## Pulay stress: constant cutoff versus constant number of plane waves

A plane-wave basis is tied to the cell, so the volume derivative of the total energy depends on whether the set of plane waves or the kinetic-energy cutoff is held fixed. We derive the difference between the two pressures, its sign, and the shift of the equilibrium volume that it produces.

### Premises and conventions

1. The cell has volume $V$, lattice vectors $\mathbf a_i$ and reciprocal vectors $\mathbf b_i$, with $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$. The volume is changed by uniform scaling, $\mathbf a_i\propto V^{1/3}$, at fixed reduced ionic coordinates and fixed electron number.
2. The energy per cell is the minimum, over orthonormal orbitals in the basis, of a zero-temperature Kohn–Sham functional with norm-conserving pseudopotentials and fixed occupations, including the ion–ion energy. The cutoff restricts the orbitals and does not alter the functional. In a fixed basis the minimising coefficients are differentiable in $V$.
3. At wave vector $\mathbf k$ the basis with cutoff $E_c$ contains the plane waves with $\hbar^2|\mathbf k+\mathbf G|^2/2m_e\le E_c$, where $\mathbf G$ is a reciprocal lattice vector and $m_e$ the electron mass.
4. Sums over $\mathbf k$ are averages over the whole Brillouin zone, written $\langle\cdots\rangle_{\mathbf k}$. The resulting energy $E(V,E_c)$ is taken to be a smooth function of both arguments.

Pressure is $P=-dE/dV$, positive when the cell tends to expand. Stress is $\sigma_{\alpha\beta}=V^{-1}\partial E/\partial\epsilon_{\alpha\beta}$ for a strain $\epsilon_{\alpha\beta}$, so that $P=-\tfrac13\operatorname{tr}\sigma$.

### The stress theorem differentiates at a fixed set of plane waves

Write $\mathbf k=\sum_i\kappa_i\mathbf b_i$ and $\mathbf G=\sum_i m_i\mathbf b_i$ with integers $m_i$. A plane wave is then labelled by $(\boldsymbol\kappa,\mathbf m)$, which makes no reference to the size of the cell. For a fixed set $S$ of labels, the orbital of band $j$ is

$$
\psi_{j\mathbf k}(\mathbf r)=\frac1{\sqrt V}\sum_{\mathbf m}c_{j\mathbf k}(\mathbf m)\,e^{i(\mathbf k+\mathbf G)\cdot\mathbf r}. \tag{1}
$$

At the point $\mathbf r=\sum_i s_i\mathbf a_i$ the phase is $2\pi\sum_i(\kappa_i+m_i)s_i$, which is unchanged by scaling. The plane waves therefore stay orthonormal over the cell at every volume, and orthonormality of the orbitals reads

$$
g_{jl\mathbf k}\equiv\sum_{\mathbf m}c^*_{j\mathbf k}(\mathbf m)\,c_{l\mathbf k}(\mathbf m)-\delta_{jl}=0 . \tag{2}
$$

These constraints do not contain $V$. Neither does the zone average, which is an integral over the unit cube of $\boldsymbol\kappa$.

Let $\mathcal E[c;V]$ be the functional evaluated on the orbitals (1), and $E_S(V)$ its constrained minimum. With Lagrange multipliers $\Lambda_{jl\mathbf k}$, define

$$
\mathcal L=\mathcal E[c;V]-\Big\langle\sum_{jl}\Lambda_{jl\mathbf k}\,g_{jl\mathbf k}\Big\rangle_{\mathbf k}.
$$

At the minimum $\mathcal L=E_S$. In the total derivative of $\mathcal L$ with respect to $V$, the terms containing $dc/dV$ and $dc^*/dV$ vanish because $\mathcal L$ is stationary, and those containing $d\Lambda/dV$ vanish because $g=0$. What remains is the explicit volume dependence of $\mathcal E$:

$$
P_N\equiv-\frac{dE_S}{dV}=-\left.\frac{\partial\mathcal E[c;V]}{\partial V}\right|_{c}. \tag{3}
$$

This is the hydrostatic part of the analytic stress theorem. For instance, every $|\mathbf k+\mathbf G|^2$ scales as $V^{-2/3}$, so the kinetic energy $T$ at fixed coefficients does too, and it contributes $\frac{2}{3}(T/V)$ to $P_N$. The subscript records that the labels, and hence the number $N$ of plane waves, are held fixed in Eq. (3).

### A fixed set of plane waves has a moving cutoff

Define the cutoff wave number by $E_c=\hbar^2q_c^2/2m_e$. As $\mathbf k$ runs over the zone and $\mathbf G$ over the reciprocal lattice, $\mathbf q=\mathbf k+\mathbf G$ covers reciprocal space once. The zone has volume $(2\pi)^3/V$, so the mean number of plane waves per $\mathbf k$ point is

$$
N=\frac{V}{(2\pi)^3}\int_0^{q_c}4\pi q^2\,dq=\frac{V}{6\pi^2}\left(\frac{2m_eE_c}{\hbar^2}\right)^{3/2}. \tag{4}
$$

Now build $S$ with cutoff $E_c$ at volume $V$, and scale the cell to $V'$ while keeping $S$. Every $\mathbf q$ is multiplied by $(V/V')^{1/3}$, so the cutoff sphere maps onto another sphere. The set $S$ is thus the basis that belongs to the volume $V'$ at the cutoff $E_c(V/V')^{2/3}$:

$$
E_S(V')=E\big(V',\,E_c\,(V/V')^{2/3}\big),\qquad
\left.\frac{\partial\ln E_c}{\partial\ln V}\right|_N=-\frac23 . \tag{5}
$$

The second relation also follows by setting $d\ln N=d\ln V+\tfrac32\,d\ln E_c$ to zero in Eq. (4). Compression at fixed $N$ raises the cutoff, and expansion lowers it.

### The two pressures

The pressure at constant cutoff is

$$
P_c\equiv-\left.\frac{\partial E}{\partial V}\right|_{E_c}. \tag{6}
$$

Differentiate the first relation in Eq. (5) with respect to $V'$ and set $V'=V$. The chain rule gives

$$
\frac{dE_S}{dV}=\left.\frac{\partial E}{\partial V}\right|_{E_c}-\frac{2}{3}\,\frac{1}{V}\left.\frac{\partial E}{\partial\ln E_c}\right|_V .
$$

The left side is $-P_N$ and the first term on the right is $-P_c$. Hence

$$
\boxed{\,P_c=P_N+\Delta P,\qquad \Delta P=-\frac{2}{3}\,\frac{1}{V}\left.\frac{\partial E}{\partial\ln E_c}\right|_V\,} \tag{7}
$$

The correction $\Delta P$ is determined by the cutoff dependence of the energy at a single volume. It contains the ratio of an energy to a volume, so both may be taken per cell or both per atom.

At fixed volume Eq. (4) gives $d\ln N=\tfrac32\,d\ln E_c$, which turns Eq. (7) into

$$
\Delta P=-\frac NV\left.\frac{\partial E}{\partial N}\right|_V . \tag{8}
$$

An expansion $dV$ at constant cutoff adds $(N/V)\,dV$ plane waves, and each changes the energy by $\partial E/\partial N$. This is the contribution that the fixed-label derivative (3) omits.

In a cubic crystal the stress tensors at fixed cutoff and at fixed labels are both invariant under the cubic point group, and so are multiples of the unit tensor. With $\sigma_{\alpha\beta}=-P\delta_{\alpha\beta}$, their difference, the **Pulay stress**, is

$$
\sigma^{c}_{\alpha\beta}-\sigma^{N}_{\alpha\beta}=\frac{2}{3}\,\frac{1}{V}\left.\frac{\partial E}{\partial\ln E_c}\right|_V\delta_{\alpha\beta}. \tag{9}
$$

### Sign of the correction

At fixed volume, raising the cutoff adds plane waves and removes none. Every set of orbitals allowed at the lower cutoff is still allowed at the higher one, and by premise 2 it has the same energy. The minimum therefore cannot rise:

$$
\left.\frac{\partial E}{\partial\ln E_c}\right|_V\le0,\qquad \Delta P\ge0,\qquad P_N\le P_c . \tag{10}
$$

Wherever the energy has a strictly negative slope against the cutoff, the stress theorem gives a lower pressure than the constant-cutoff energy curve.

Comparison with the complete basis needs one more premise. Suppose that $E$ tends to a smooth limit $E_\infty(V)$ as $E_c\to\infty$, with pressure $P_\infty=-dE_\infty/dV$. Write $E=E_\infty+D$, where $D(V,E_c)\ge0$ is the basis-set error. Equations (6) and (7) become

$$
P_c=P_\infty-\left.\frac{\partial D}{\partial V}\right|_{E_c},\qquad
P_N=P_\infty-\left.\frac{\partial D}{\partial V}\right|_{E_c}-\Delta P . \tag{11}
$$

The variational argument does not fix the sign of $\partial D/\partial V$. If we add the premise that $D$ at a given cutoff is independent of volume, as it is when each atom contributes a fixed error, then $P_c=P_\infty$. In that case $P_N$ underestimates the converged pressure by $\Delta P$.

### Shift of the equilibrium volume

Let $V_0$ be the minimum of the constant-cutoff energy, so that $P_c(V_0)=0$, and let $B=-V\,\partial P_c/\partial V>0$ be the bulk modulus there. A relaxation driven by the stress theorem stops where $P_N=0$, that is, where $P_c=\Delta P$. It can be carried out in two ways:

- **Rebuilt basis:** the basis is constructed anew with the cutoff $E_c$ at each volume.
- **Frozen basis:** the labels chosen at $V_0$ are kept, and the cutoff follows Eq. (5).

For the rebuilt basis, put $V=V_0+\delta V$ and expand:

$$
P_N=-\Delta P(V_0)-\left(B+V_0\frac{\partial\Delta P}{\partial V}\right)\frac{\delta V}{V_0}+O(\delta V^2).
$$

Treat $\Delta P$ and its derivatives with respect to $\ln V$ and $\ln E_c$ as small quantities of first order compared with $B$. The second term in the bracket then affects $\delta V$ at second order.

For the frozen basis the cutoff also moves, by $\delta\ln E_c=-\tfrac23\,\delta V/V_0$. This changes $\Delta P$ by a second-order amount. It does the same to $P_c$, because equality of the mixed derivatives of $E$ gives $\partial P_c/\partial\ln E_c=\tfrac32\,\partial(V\Delta P)/\partial V$. To first order both relaxations therefore give

$$
\boxed{\,\frac{\delta V}{V_0}=-\frac{\Delta P}{B},\qquad\frac{\delta a}{a}=-\frac{\Delta P}{3B}\,} \tag{12}
$$

where $a\propto V^{1/3}$ is the lattice parameter. For $\Delta P>0$ the relaxed cell is too small compared with $V_0$. By Eq. (7), the constant-cutoff equilibrium is recovered by relaxing to the target $P_N=-\Delta P$ in place of $P_N=0$.

### Numerical illustration: a model of silicon

A uniform strain $\epsilon\,\delta_{\alpha\beta}$ of a cubic crystal gives $P=-(C_{11}+2C_{12})\epsilon$ and $\delta V/V=3\epsilon$, so $B=(C_{11}+2C_{12})/3$. The compiled values for Si, $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018), give $B$ = 97.8 GPa.

We build a model with this bulk modulus, assumed independent of volume, and an assumed equilibrium volume per atom of $V_0$ = 20 Å³. The basis-set error is assumed to be independent of volume and exponential in the cutoff. With $x=V/V_0$, the energy per atom is

$$
E=BV_0\,(x\ln x-x+1)+D(E_c),\qquad D(E_c)=D_1\,e^{-(E_c-E_1)/E_w}. \tag{13}
$$

We assume an error $D_1$ = 100 meV per atom at $E_1$ = 10 Ry, and a decay scale $E_w$ = 4 Ry. Equations (6) and (7) give

$$
P_c=P_\infty=-B\ln x,\qquad \Delta P=\frac{2}{3}\,\frac{u\,D(E_c)}{V},\qquad u=\frac{E_c}{E_w}. \tag{14}
$$

Define $\eta=\Delta P(V_0)/B$, the first-order volume deficit of Eq. (12). For the rebuilt basis, $P_c=\Delta P$ becomes $x\ln x=-\eta$. For $\eta<1/e$, the root that tends to 1 as $\eta\to0$ is

$$
x_{\rm r}=e^{W_0(-\eta)}=1-\eta-\tfrac12\eta^2+O(\eta^3), \tag{15}
$$

where $W_0$ is the principal branch of the Lambert function, defined by $We^W=z$. For the frozen basis, replace $E_c$ by $E_c\,x^{-2/3}$ in Eq. (14). The relaxed volume $x_{\rm f}$ then solves

$$
-\ln x=\eta\,x^{-5/3}\exp\!\big[-u\,(x^{-2/3}-1)\big]. \tag{16}
$$

The table lists $N$, $D$ and $\Delta P$ at $V_0$, together with the three values of the volume deficit. They rest on the assumed parameters and are results of the model.

| $E_c$ (Ry) | $N$ per atom | $D$ (meV per atom) | $\Delta P$ (GPa) | $\eta$ (%) | $1-x_{\rm r}$ (%) | $1-x_{\rm f}$ (%) |
|---|---|---|---|---|---|---|
| 10 | 72.1 | 100 | 1.34 | 1.365 | 1.374 | 1.355 |
| 15 | 132 | 28.7 | 0.574 | 0.586 | 0.588 | 0.582 |
| 20 | 204 | 8.21 | 0.219 | 0.224 | 0.224 | 0.223 |

At each of the three cutoffs, both relaxed deficits differ from the first-order value $\eta$ by less than one per cent of $\eta$. The constant-cutoff energy of the model has its minimum at $V_0$ for every cutoff, yet the stress theorem reports a pressure there of −1.34 GPa at 10 Ry and −0.219 GPa at 20 Ry. By Eq. (12), relaxing to $P_N=0$ makes the lattice parameter too small by 0.45% at the lower cutoff and by 0.075% at the higher one.

The plot below shows the two pressures of the model against $V/V_0$, with $B$ = 97.8 GPa and the basis rebuilt at each volume with a cutoff of 10, 15 or 20 Ry. The curve $P_c$ is the same for every cutoff and vanishes at $V_0$, whereas each $P_N$ lies below it by $\Delta P$ and crosses zero at a smaller volume, $x_{\rm r}V_0$, which approaches $V_0$ as the cutoff rises. The vertical line marks the first-order estimate $1-\eta$ of Eq. (12) at 10 Ry, which nearly coincides with the crossing even at this lowest cutoff.

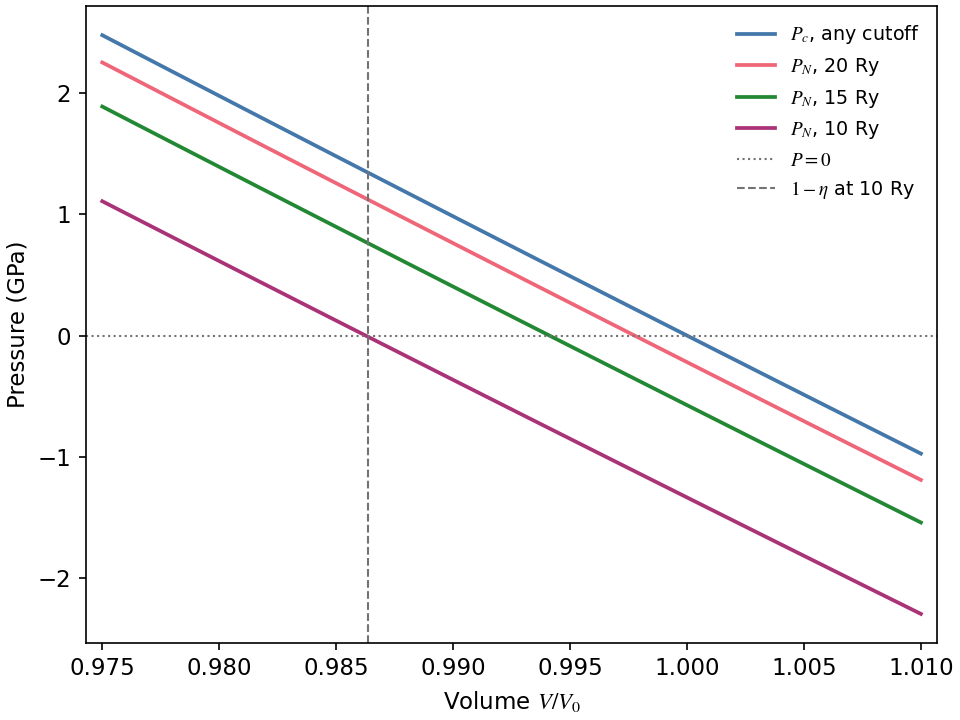

